Basis orbitals for atomic calculations are often cut off at a finite radius to save computing time. Where should the cutoff go if the orbital energy may rise by only $10^{-3}$ hartree?

**Start with the free tail.** Take an $s$ electron in a short-range model well, with binding energy $E_b$. Outside the well the potential is practically zero, so the radial function $u$ (radius times wavefunction) obeys $u''=2E_b\,u$. Its decaying solution is

$$u_0=A\,e^{-\kappa r},\qquad \kappa=\sqrt{2E_b}\quad\text{(atomic units)},$$

where $A$ is fixed by normalization. Weak binding means a long tail.

**Add the wall.** A hard wall at $r_c$ demands $u(r_c)=0$. If the energy barely changes, the function can meet this demand by mixing in a little of the growing solution $e^{+\kappa r}$, just enough to cancel the tail at the wall. Both parts slope downwards there by the same amount, so the total slope is $-2\kappa u_0(r_c)$.

**Turn the slope into energy.** Multiply the free orbital's Schrödinger equation by the confined function $u_c$, and the confined one by $u_0$. Subtract and integrate out to the wall. The potential cancels, leaving

$$\Delta E\int_0^{r_c}u_0u_c\,dr=-\tfrac12\,u_0(r_c)\,u_c'(r_c).$$

For a distant wall the integral is nearly 1, so

$$\Delta E\simeq\kappa\,u_0(r_c)^2=\kappa A^2e^{-2\kappa r_c}.$$

On a logarithmic axis this is a straight line. These are the dashed lines below; the solid curves come from solving the confined problem numerically for four well depths.

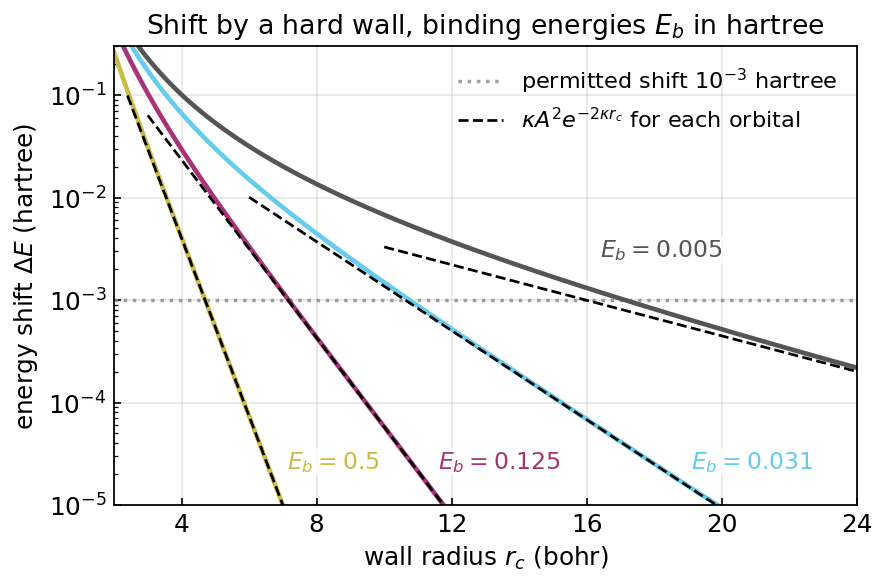

**Read a setting.** Follow the light blue solid curve to the dotted line: the radius below that crossing is the smallest wall radius that meets the limit for this orbital. To tighten the limit tenfold, the formula says to move the wall outwards by

$$\frac{\ln 10}{2\kappa}=\frac{2.303}{2\times0.25}\approx4.6\ \text{bohr}.$$

Check this on the same curve, between the dotted line and the $10^{-4}$ gridline. Precision costs a fixed length per decade, and that length is set by the binding energy.

**Transfer the setting with care.** From yellow to magenta, $E_b$ falls by a factor of four, so $\kappa$ halves and each decade takes twice the length. The radius at the dotted line, however, grows only from about 4.7 to 7.2 bohr. The prefactor $\kappa A^2$ is responsible: it is smaller for the magenta orbital, which therefore needs less distance to reach the same shift. Doubling the yellow radius would put the magenta wall at 9.4 bohr. Look up the magenta curve there: the shift is about ten times smaller than required, and the orbital is over 2 bohr longer than necessary.

**See where the straight line stops being safe.** On the dark grey pair, the dashed line reaches the permitted shift at about 16 bohr, but the solid curve does so about 1 bohr further out. For this orbital, $10^{-3}$ hartree is a fifth of the binding energy. Raising the level that much makes the tail decay more slowly, so the wall disturbs it more than the free tail predicts.

Now follow the grey curve up to $\Delta E=0.005$ hartree. There the shift equals the binding energy, and the total energy is zero. With the wall any closer, the energy is positive: the well alone could not hold an electron at that energy, and the wall is doing the confining.

**Choose the radius.** Set the same permitted shift for every orbital and give each its own $r_c$. If that shift is a small fraction of $E_b$, use

$$r_c\simeq\frac{1}{2\kappa}\ln\frac{\kappa A^2}{\Delta E},$$

with numerical values in atomic units. If it is not, take the radius from the solid curve.

These radii belong to the model wells. For a real atom, repeat the confined calculation with its own potential, since a Coulomb tail changes the decay. Let the electron density readjust as well: for helium's $1s$ orbital in Hartree–Fock, that makes the shift at 3 bohr about 2.6 times the fixed-potential value.